# Pollak–Liao quantum transition-state theory: limits and scaling

## Definitions and premises

A particle of mass $m$ moves on a line with Hamiltonian $H=p^2/2m+V(q)$ at inverse temperature $\beta=1/k_BT$. The potential is the symmetric Eckart barrier

$$V(q)=V_0\,\mathrm{sech}^2(q/d),\qquad \omega_b^2=\frac{2V_0}{md^2},$$

so that $V=V_0-\tfrac12m\omega_b^2q^2+\dots$ near the top. Reactants lie at $q<0$ and have partition function $Q_r$, and $h$ is the unit step function. The flux through the top and its thermal form are

$$F=\frac{p\,\delta(q)+\delta(q)\,p}{2m},\qquad F_\beta=e^{-\beta H/2}Fe^{-\beta H/2}.$$

The flux–side formula of Miller, Schwartz and Tromp gives the quantum rate constant $k_Q$:

$$k_QQ_r=\mathrm{Tr}[F_\beta\mathcal P]=\frac1{2\pi\hbar}\int_0^\infty N(E)\,e^{-\beta E}dE. \tag{1}$$

Here $N(E)$ is the transmission probability and $\mathcal P=\lim_{t\to\infty}e^{iHt/\hbar}h(q)e^{-iHt/\hbar}$ is the long-time projector. The Wigner symbol of an operator is taken as

$$A_W(q,p)=\int d\xi\,e^{-ip\xi/\hbar}\,\langle q+\tfrac12\xi|A|q-\tfrac12\xi\rangle,$$

so that $\mathrm{Tr}[AB]=(2\pi\hbar)^{-1}\iint A_WB_W\,dq\,dp$. The Pollak–Liao rate constant keeps the full Hamiltonian in $F_\beta$ and replaces $\mathcal P_W$ by its parabolic-barrier form:

$$k_{PL}Q_r=\frac1{2\pi\hbar}\iint dq\,dp\;h(p+m\omega_bq)\,(F_\beta)_W(q,p). \tag{2}$$

Each rate is divided by that of classical transition-state theory, $k_{cl}Q_r=e^{-\beta V_0}/2\pi\hbar\beta$, to give the factors $\Gamma_Q=k_Q/k_{cl}$ and $\Gamma_{PL}=k_{PL}/k_{cl}$.

## Results

**1. Scaling.** Both factors are functions of two dimensionless numbers,

$$u=\hbar\beta\omega_b,\qquad \alpha=\frac{2\pi V_0}{\hbar\omega_b}.$$

The abbreviations $\theta=u/2$, $v=\beta V_0=\alpha u/2\pi$ and $\Delta=\sqrt{\alpha^2-\pi^2/4}$ are used throughout. For $\alpha<\pi/2$, $\cosh\Delta$ means $\cos|\Delta|$.

**2. Parabolic barrier.** If $V=V_0-\tfrac12m\omega_b^2q^2$ on the whole line, with the energy integral in (1) taken over all real $E$, then

$$\Gamma_{PL}=\Gamma_Q=\Gamma_{pb}\equiv\frac{\theta}{\sin\theta},\qquad 0<u<\pi. \tag{3}$$

For $\pi<u<2\pi$ the quantum factor is still $\Gamma_{pb}$, but the integral that defines $(F_\beta)_W$ diverges.

**3. Large $\alpha$ at fixed $u$.** For the Eckart barrier with $u<2\pi$,

$$\Gamma_Q=\Gamma_{pb}\left[1+\frac{c_Q}{\alpha}+O(\alpha^{-2})\right],\qquad c_Q=\frac\pi2\cot\theta\,(1-\theta\cot\theta), \tag{4}$$

and with $u<\pi$,

$$\frac{\Gamma_{PL}}{\Gamma_Q}=1-\frac{\pi}{12\alpha}\sin u\,(4-3\cos u)+O(\alpha^{-2}). \tag{5}$$

The correction in (5) is negative, so $k_{PL}$ is not an upper bound to $k_Q$.

**4. Small $u$ at fixed $\alpha$.**

$$\Gamma_{PL}=1+\frac{u^2}{24}-\frac{7\pi u^3}{60\alpha}+O(u^4),\qquad \Gamma_Q=1+\kappa u+O(u^2). \tag{6}$$

For large $\alpha$ the slope is $\kappa=\pi/12\alpha+O(\alpha e^{-2\alpha})$.

**5. Classical limit.** As $\hbar\to0$, $u$ tends to zero at fixed $v$, and

$$\Gamma_{PL}=1+\frac{u^2}{24}+\left(\frac7{5760}-\frac7{120v}\right)u^4+O(u^6),\qquad \Gamma_Q=1+\frac{u^2}{24}\left(1+\frac1v\right)+O(u^4). \tag{7}$$

Both rates tend to the classical one, and they differ at order $\hbar^2$.

**6. Small $\alpha$ at fixed $u$.**

$$\Gamma_{PL}=\frac{1+\alpha u/2\pi+O(\alpha^{3/2})}{\sqrt{1+u^2/4}},\qquad \Gamma_Q=1+\frac{\alpha u}{2\pi}+O(\alpha^2). \tag{8}$$

**7. Large $u$ at fixed $\alpha$.**

$$\frac{k_QQ_r}{\omega_b}=\frac{\alpha}{u^2\cosh^2\Delta}\left[1+\frac{4\pi\alpha}{u}\left(\frac13-\mathrm{sech}^2\Delta\right)+O(u^{-2})\right],\qquad \frac{k_{PL}Q_r}{\omega_b}=O(u^{-3}). \tag{9}$$

The ratio $\Gamma_{PL}/\Gamma_Q$ therefore tends to zero as $T\to0$.

## Dimensional analysis

The five quantities $m$, $V_0$, $d$, $\beta$ and $\hbar$ involve three independent dimensions, so they form two independent dimensionless groups. In the proofs, energies are measured in $\hbar\omega_b$, momenta in $\sqrt{m\hbar\omega_b}$ and lengths in $\ell=\sqrt{\hbar/m\omega_b}$, with $x=q/\ell$. In these units

$$H=\frac{p^2}2+V_0\,\mathrm{sech}^2\frac xd,\qquad V_0=\frac\alpha{2\pi},\qquad d=\sqrt{\frac\alpha\pi}.$$

The operator $e^{-\beta H/2}$ becomes $e^{-\theta H}$, and the step function in (2) becomes $h(p+x)$. The reduced rate $R=kQ_r/\omega_b$ and the factor $\Gamma=2\pi u\,e^vR$ are then fixed by $u$ and $\alpha$, which proves result 1.

At fixed potential and temperature, $u\propto\hbar/\sqrt m$ and $\alpha\propto\sqrt m/\hbar$, while $v$ is constant. The limits $\hbar\to0$ and $m\to\infty$ thus follow the same hyperbola $\alpha u=2\pi v$ in the parameter plane.

## Reduction to a coordinate integral

Let $K(x,y)=\langle x|e^{-\theta H}|y\rangle$, and define

$$a(x)=K(x,0),\qquad b(x)=\partial_yK(x,y)\big|_{y=0}.$$

For a symmetric barrier $a$ is even and $b$ is odd. Inserting $p=-i\partial$ in $F$ gives

$$\langle x|F_\beta|x'\rangle=\frac i2(x-x')\,D(x,x'),\qquad D=\frac{b(x)a(x')-a(x)b(x')}{x-x'}.$$

The function $D$ is smooth and symmetric in its arguments. With $X=(x+x')/2$ and $\xi=x-x'$, the momentum integral in (2) is

$$\int dp\;h(p+X)\,e^{-ip\xi}=\pi\delta(\xi)-i\,\mathrm{PV}\frac{e^{iX\xi}}{\xi},$$

where PV denotes the principal value. The delta function contributes nothing, because the flux kernel vanishes at $\xi=0$. Since $X\xi=(x^2-x'^2)/2$ and $D$ is symmetric, the sine part cancels and

$$R_{PL}=\frac1{4\pi}\iint dx\,dx'\,D(x,x')\cos\frac{x^2-x'^2}{2}. \tag{10}$$

## The parabolic barrier

The Heisenberg position is $x(t)=x\cosh t+p\sinh t$. It is linear in $x$ and $p$, so the symbol of $h(x(t))$ is the same step function of the phase-space variables. Its limit for $t\to\infty$ is $h(p+x)$, the function used in (2).

Write $S=\sin\theta$ and $C=\cos\theta$. For $\theta<\pi$ the oscillator kernel continued to imaginary frequency is

$$K_{pb}(x,y)=\frac{e^{-v/2}}{\sqrt{2\pi S}}\exp\left[-\frac{(x^2+y^2)C-2xy}{2S}\right].$$

It gives $b=xa/S$ and

$$D_{pb}=\frac{e^{-v}}{2\pi S^2}\exp\left[-\tfrac12(x^2+x'^2)\cot\theta\right].$$

This Gaussian decays for $u<\pi$ and grows for $\pi<u<2\pi$, where the Wigner integral consequently diverges. For $u<\pi$ the integral over $\xi$ yields

$$(F_\beta)_W=\frac{e^{-v}\,p}{\sqrt{\pi SC^3}}\exp\left(-X^2\cot\theta-p^2\tan\theta\right). \tag{11}$$

The integral of $p\,e^{-p^2\tan\theta}$ over $p>-X$ is $\tfrac12\cot\theta\,e^{-X^2\tan\theta}$. Because $\cot\theta+\tan\theta=1/SC$, the remaining integral over $X$ supplies $\sqrt{\pi SC}$. Hence $R_{PL}=e^{-v}/4\pi S$ and $\Gamma_{PL}=\theta/\sin\theta$.

The transmission probability of the parabolic barrier is Kemble's $N=1/(1+e^{-z})$ with $z=2\pi(E-V_0)$. Integration of (1) by parts turns $\Gamma_Q$ into an average over the logistic density $dN/dz=1/[4\cosh^2(z/2)]$:

$$\Gamma_Q=\left\langle e^{-u(E-V_0)}\right\rangle=\left\langle e^{-\theta z/\pi}\right\rangle=\frac\theta{\sin\theta},\qquad u<2\pi. \tag{12}$$

This completes the proof of result 2.

## Large α

### The quantum rate

The transmission probability of the Eckart barrier is

$$N(E)=\frac{\sinh^2\sigma}{\sinh^2\sigma+\cosh^2\Delta},\qquad \sigma=\sqrt{2\pi\alpha E}. \tag{13}$$

For real $\Delta$ put $z=2(\sigma-\Delta)$. Then

$$1-N=\coth\Delta\left[\frac1{1+e^{z}}-\frac1{1+e^{z+4\Delta}}\right],$$

so $N$ differs from $1/(1+e^{-z})$ by $O(e^{-2\alpha})$. Its effect on $\Gamma_Q$ is of order $e^{v-2\alpha}$, which decays exponentially with $\alpha$ for $u<2\pi$. Solving for the energy gives

$$E-V_0=\frac{\Delta}{\alpha}\,\frac z{2\pi}+\frac{z^2-\pi^2}{8\pi\alpha},\qquad \frac\Delta\alpha=1+O(\alpha^{-2}). \tag{14}$$

Insert (14) in the logistic average and expand to first order in $1/\alpha$. Two derivatives of (12) with respect to $\theta$ give $\langle z^2e^{-\theta z/\pi}\rangle=\pi^2\Gamma_{pb}''$, and therefore

$$\Gamma_Q=\Gamma_{pb}-\frac{\pi\theta}{4\alpha}\left(\Gamma_{pb}''-\Gamma_{pb}\right)+O(\alpha^{-2}).$$

With $\Gamma_{pb}''/\Gamma_{pb}=1+2\cot^2\theta-2\cot\theta/\theta$, this is (4).

### The Pollak–Liao rate

The departure of the potential from the parabola is

$$W(x)=\tfrac12\left[x^2-d^2\tanh^2(x/d)\right]=gx^4+O(x^6/\alpha^2),\qquad g=\frac\pi{3\alpha},$$

and it obeys $0\le W\le gx^4$. The Feynman–Kac formula writes $K$ as $K_{pb}$ times the average of $\exp(-\int_0^\theta W\,dt)$ over Gaussian paths from $y$ to $x$. These paths have mean $xf+y\bar f$ and variance $Sf\bar f$, where $f=\sin t/S$ and $\bar f=\sin(\theta-t)/S$. For $u<\pi$ each term and remainder of the expansion in $1/\alpha$ is bounded by a polynomial times a decaying Gaussian, so (10) can be integrated term by term.

To first order $K=K_{pb}(1-gU)$, where $U(x,y)$ is the time integral of the fourth moment of the path. With $J_{mn}=\int_0^\theta f^m\bar f^n\,dt$,

$$U(x,0)=J_{40}x^4+6SJ_{31}x^2+3S^2J_{22},\qquad \partial_yU(x,0)=4J_{31}x^3+12SJ_{22}x.$$

The three integrals are

$$8S^4J_{40}=3\theta-3SC-2S^3C,$$

$$8S^4J_{31}=3S-S^3-3\theta C,$$

$$8S^4J_{22}=\theta(3-2S^2)-3SC.$$

Forming $a$, $b$ and $D$ from this kernel gives $D=D_{pb}(1-gB)$, with

$$B=U(x,0)+U(x',0)+4SJ_{31}(x^2+xx'+x'^2)+12S^2J_{22}.$$

In (10) the cosine can be replaced by $e^{i(x^2-x'^2)/2}$. The variable $x$ then carries the complex Gaussian weight $\exp[-(\cot\theta-i)x^2/2]$, whose moments are $\overline{x^2}=Se^{i\theta}$ and $\overline{x^4}=3S^2e^{2i\theta}$. The moments of $x'$ are the complex conjugates, and $\overline{xx'}=0$. Collecting terms,

$$\overline B=S^2\left(6J_{40}\cos2\theta+20CJ_{31}+18J_{22}\right)=\tfrac32\cot\theta\,(\theta\cot\theta-1)+\tfrac12SC(1+6S^2).$$

It follows that

$$\Gamma_{PL}=\Gamma_{pb}\left[1+\frac{c_{PL}}\alpha+O(\alpha^{-2})\right],\qquad c_{PL}=-\frac\pi3\overline B=c_Q-\frac\pi6SC(1+6S^2). \tag{15}$$

Division by (4), with $2SC=\sin u$ and $1+6S^2=4-3\cos u$, proves (5).

## Small u and the classical limit

For small $u$ the paths last a time $u/2$ and extend over distances of order $\sqrt u$. The coefficient of $x^{2n}$ in $W$ is proportional to $\alpha^{1-n}$, so this term first enters $\Gamma_{PL}$ at order $u^{n+1}\alpha^{1-n}$. The quartic term contributes at order $u^3/\alpha$ and the sextic term at order $u^4/\alpha^2$.

As $\theta\to0$, the integrals $J_{40}$, $J_{31}$ and $J_{22}$ approach $\theta/5$, $\theta/20$ and $\theta/30$. Thus $\overline B\simeq\tfrac{14}5\theta^3$ and $c_{PL}=-7\pi u^3/60+O(u^5)$. Together with

$$\Gamma_{pb}=1+\frac{u^2}{24}+\frac{7u^4}{5760}+O(u^6),$$

this gives the first part of (6).

For the quantum rate, (1) can be written as $\Gamma_Q=e^v\left[1-u\int_0^\infty(1-N)e^{-uE}dE\right]$. Its slope at $u=0$ is

$$\kappa=V_0-\int_0^\infty(1-N)\,dE.$$

For large $\alpha$ the integral is the logistic mean of $E$, up to $O(\alpha e^{-2\alpha})$. Equation (14) with $\langle z\rangle=0$ and $\langle z^2\rangle=\pi^2/3$ then gives $\kappa=\pi/12\alpha$, which completes result 4.

In the classical limit $1/\alpha=u/2\pi v$ is itself of order $\hbar$. The quartic term of $\Gamma_{PL}$ becomes $-7u^4/120v$, and the sextic term moves to order $u^6$. In $\Gamma_Q$ the term $c_Q/\alpha\simeq\pi u/12\alpha$ becomes $u^2/24v$, and the further terms generated by (14) are $O(u^4)$. These substitutions prove (7). In ordinary units the leading difference is

$$\frac{\Gamma_{PL}}{\Gamma_Q}=1-\frac{\hbar^2\beta}{12md^2}+O(\hbar^4),$$

which is independent of the barrier height.

The same limit can be taken in (11), whose variance in position is $\tfrac12\ell^2\tan\theta\to\hbar^2\beta/4m$. The symbol contracts to $(p/m)\,\delta(q)\,e^{-\beta(p^2/2m+V_0)}$. At $q=0$ the step function in (2) is $h(p)$, so (2) becomes the classical one-way flux through the top.

## Small α

As $\alpha\to0$ the area of the barrier, $2V_0d=(\alpha/\pi)^{3/2}$, vanishes. By first-order perturbation theory in $V$, the function $D$ differs from its free-particle form by terms of the order of this area. The free kernel gives

$$a=\frac{e^{-x^2/u}}{\sqrt{\pi u}},\qquad b=\frac{2x}u\,a,\qquad D=\frac2u\,a(x)a(x').$$

The integral (10) factorises:

$$R_{PL}=\frac1{2\pi^2u^2}\left|\int e^{-(1/u-i/2)x^2}dx\right|^2=\frac1{2\pi u\sqrt{1+u^2/4}}.$$

Multiplication by $2\pi u\,e^v$, with $e^v=1+\alpha u/2\pi+O(\alpha^2)$, gives the first part of (8).

In (13), $\cosh\Delta\simeq\alpha^2/\pi$ for small $\alpha$, and $\sinh^2\sigma\ge\sigma^2$ gives $1-N\le\cosh^2\Delta/(2\pi\alpha E+\cosh^2\Delta)$. The thermal average of this bound is $O(\alpha^3\ln\alpha)$. Hence $\Gamma_Q=e^v[1+O(\alpha^3\ln\alpha)]$, which completes result 6. The ratio of the two rates tends to $(1+u^2/4)^{-1/2}$, because the boundary $p=-x$ of the step function keeps its slope while the motion becomes free.

## Large u

For $u\to\infty$ the integral (1) is governed by the threshold expansion of (13),

$$N=\frac{2\pi\alpha E}{\cosh^2\Delta}\left[1+2\pi\alpha E\left(\frac13-\mathrm{sech}^2\Delta\right)+O(E^2)\right].$$

Termwise integration by Watson's lemma gives the first part of (9).

For the second part, expand $K$ in even and odd scattering states $\psi_k$ of energy $k^2/2$. Since $V>0$, the even and odd solutions at zero energy grow linearly at large $|x|$. Matching them to waves of fixed amplitude multiplies them by a factor proportional to $k$. At small $k$, therefore, $\psi_k$ and each of its derivatives are bounded by a constant times $k(1+|x|)$.

The functions $a$ and $b$ are integrals of products of two such states with the weight $e^{-k^2\theta/2}$, and

$$\int_0^\infty k^2e^{-k^2\theta/2}dk=\sqrt{\pi/2}\;\theta^{-3/2}.$$

So $\theta^3D$ and each of its derivatives are bounded by a constant times $1+x^2+x'^2$, uniformly for $\theta\ge1$.

The phase in (10) has a gradient of magnitude $r=\sqrt{x^2+x'^2}$. Away from the origin, each integration by parts therefore gains a factor $1/r$. Five such integrations leave an absolutely convergent integral, bounded by a constant times $\theta^{-3}$. This proves result 7.

## Crossovers

**Wigner term against anharmonic term.** In (7) the two corrections to $\Gamma_Q$ are equal at $v=1$, that is at $u=2\pi/\alpha$. At higher temperature the term $u^2/24v$, which is absent from $\Gamma_{PL}$, is the larger one.

**Largest first-order deficit.** The function $\sin u\,(4-3\cos u)$ in (5) vanishes as $u\to0$ and as $u\to\pi$. Its maximum satisfies $6\cos^2u-4\cos u-3=0$, so it lies at $u_m=\arccos[(2-\sqrt{22})/6]$. There the first-order deficit is 1.25 divided by $\alpha$. This term stays below one per cent for all $u<\pi$ once $\alpha$ exceeds 125.

**Loss of Gaussian confinement.** In (11) the ratio of the widths in $X$ and $p$ is $\tan\theta$. It diverges at $u=\pi$, the end of the range in which (5) was derived.

**Onset of deep tunnelling.** For large $\alpha$ and $0<E<V_0$, (13) gives $N\simeq e^{2\sigma-2\alpha}$. The product $Ne^{-uE}$ then peaks at $E^*=V_0(2\pi/u)^2$, which lies below the top for $u>2\pi$. As $u\to2\pi$ from below, $c_Q\simeq-2\pi^2/(2\pi-u)^2$. The correction in (4) reaches unit magnitude at $2\pi-u\simeq\pi\sqrt{2/\alpha}$, which sets the width of the crossover.

**Threshold regime.** The correction in (9) equals the leading term in magnitude at $u_t=4\pi\alpha\,|\tfrac13-\mathrm{sech}^2\Delta|$. For large $\alpha$, the $u^{-2}$ law thus requires $u\gg4\pi\alpha/3$.

**Thin against wide barrier.** Since $d/\ell=\sqrt{\alpha/\pi}$, the barrier width equals the oscillator length at $\alpha=\pi$. 

## Numbers for the Eckart barrier

Take $\alpha$ = 12. To attach units, consider a model of hydrogen-atom transfer in a process gas, with mass 1 amu and an assumed barrier quantum $\hbar\omega_b$ = 100 meV. The model then has $V_0$ = 191 meV, $\ell$ = 0.204 Å and $d$ = 0.400 Å. The temperatures below belong to this model, while the dimensionless entries are fixed by $\alpha$ and $u$.

| Crossover | Location | $u$ | $T$ (K) |
|---|---|---|---|
| Equal corrections in (7) | $2\pi/\alpha$ | 0.524 | 2216 |
| Largest first-order deficit | $u_m$ | 2.04 | 570 |
| Loss of Gaussian confinement | $\pi$ | 3.14 | 369 |
| Onset of deep tunnelling | $2\pi$ | 6.28 | 185 |
| Threshold regime | $u_t$ | 50.3 | 23 |

The crossover at $u=2\pi$ has a width of 1.28 in $u$. In (6) the slope of $\Gamma_Q$ is $\kappa$ = 0.0218, and the cubic term of $\Gamma_{PL}$ has a coefficient of magnitude 0.0305. The first-order deficit at $u_m$ is 10.4 per cent.

The factor $\Gamma_Q$ follows from quadrature of (1) with (13). For $\Gamma_{PL}$, the parities of $a$ and $b$ reduce (10) to

$$R_{PL}=\frac1{2\pi}\,\mathrm{PV}\!\iint dx\,dx'\;\frac{x\,b(x)\,a(x')}{x^2-x'^2}\cos\frac{x^2-x'^2}2.$$

The operator $e^{-\theta H}$ is evaluated in 40 cosines and 40 sines that vanish at the walls of a box of half-width 15 $\ell$, with the potential repeated periodically. The principal value is summed on two grids of 50 points per half-line, displaced from each other by half a step. A larger box, basis and grid reproduce the entries at both ends of the table to a relative difference below 0.001.

| $u$ | $T$ (K) | $v$ | $\Gamma_{pb}$ | $\Gamma_Q$ | $\Gamma_{PL}$ | $\Gamma_{PL}/\Gamma_Q$ |
|---|---|---|---|---|---|---|
| 1 | 1160 | 1.91 | 1.043 | 1.064 | 1.023 | 0.961 |
| 2 | 580 | 3.82 | 1.188 | 1.224 | 1.090 | 0.891 |
| 3 | 387 | 5.73 | 1.50 | 1.52 | 1.28 | 0.839 |
| 4 | 290 | 7.64 | 2.20 | 2.07 | 1.70 | 0.821 |
| 6 | 193 | 11.5 | 21.3 | 5.20 | 4.46 | 0.857 |
| 8 | 145 | 15.3 | – | 21.8 | 19.4 | 0.893 |
| 10 | 116 | 19.1 | – | 162 | 136 | 0.839 |
| 12 | 97 | 22.9 | – | 1970 | 1430 | 0.722 |

A dash marks $u>2\pi$, where the average (12) diverges. Equation (5), truncated at first order, gives the ratios 0.956, 0.896 and 0.979 at $u=1$, 2 and 3. At $u=1$ and $u=2$ the computed ratio lies below unity, in agreement with the sign of that term. At $u=1$ the coefficients are $c_Q$ = 0.244 and $c_{PL}$ = −0.280, and the computed factors have the order $\Gamma_{PL}<\Gamma_{pb}<\Gamma_Q$ that these signs imply.

The Pollak–Liao factor stays below the quantum one at every computed point, on both sides of $u=\pi$, where the range of (5) ends. The points are the tabulated $\Gamma_{PL}$ up to $u=6$, and the curves are $\Gamma_Q$ from (1) and (13) and $\Gamma_{pb}$ from (3), with $\alpha$ = 12 for the Eckart barrier. The parabolic factor is close to $\Gamma_Q$ for $u<\pi$, but it rises far above both Eckart factors as it approaches its divergence at $u=2\pi$.

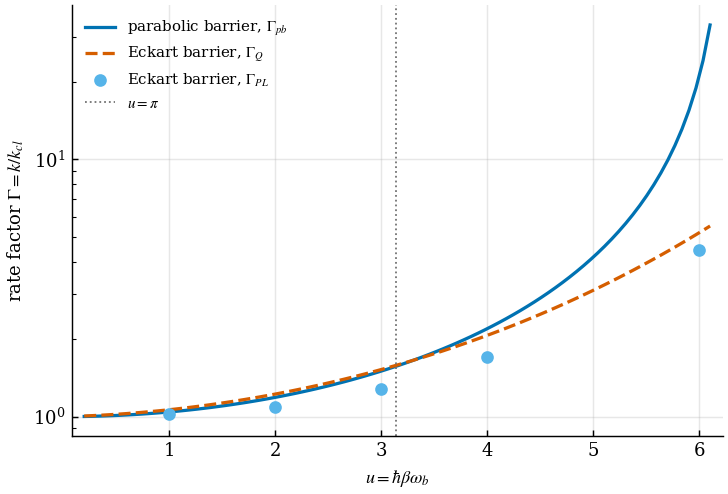

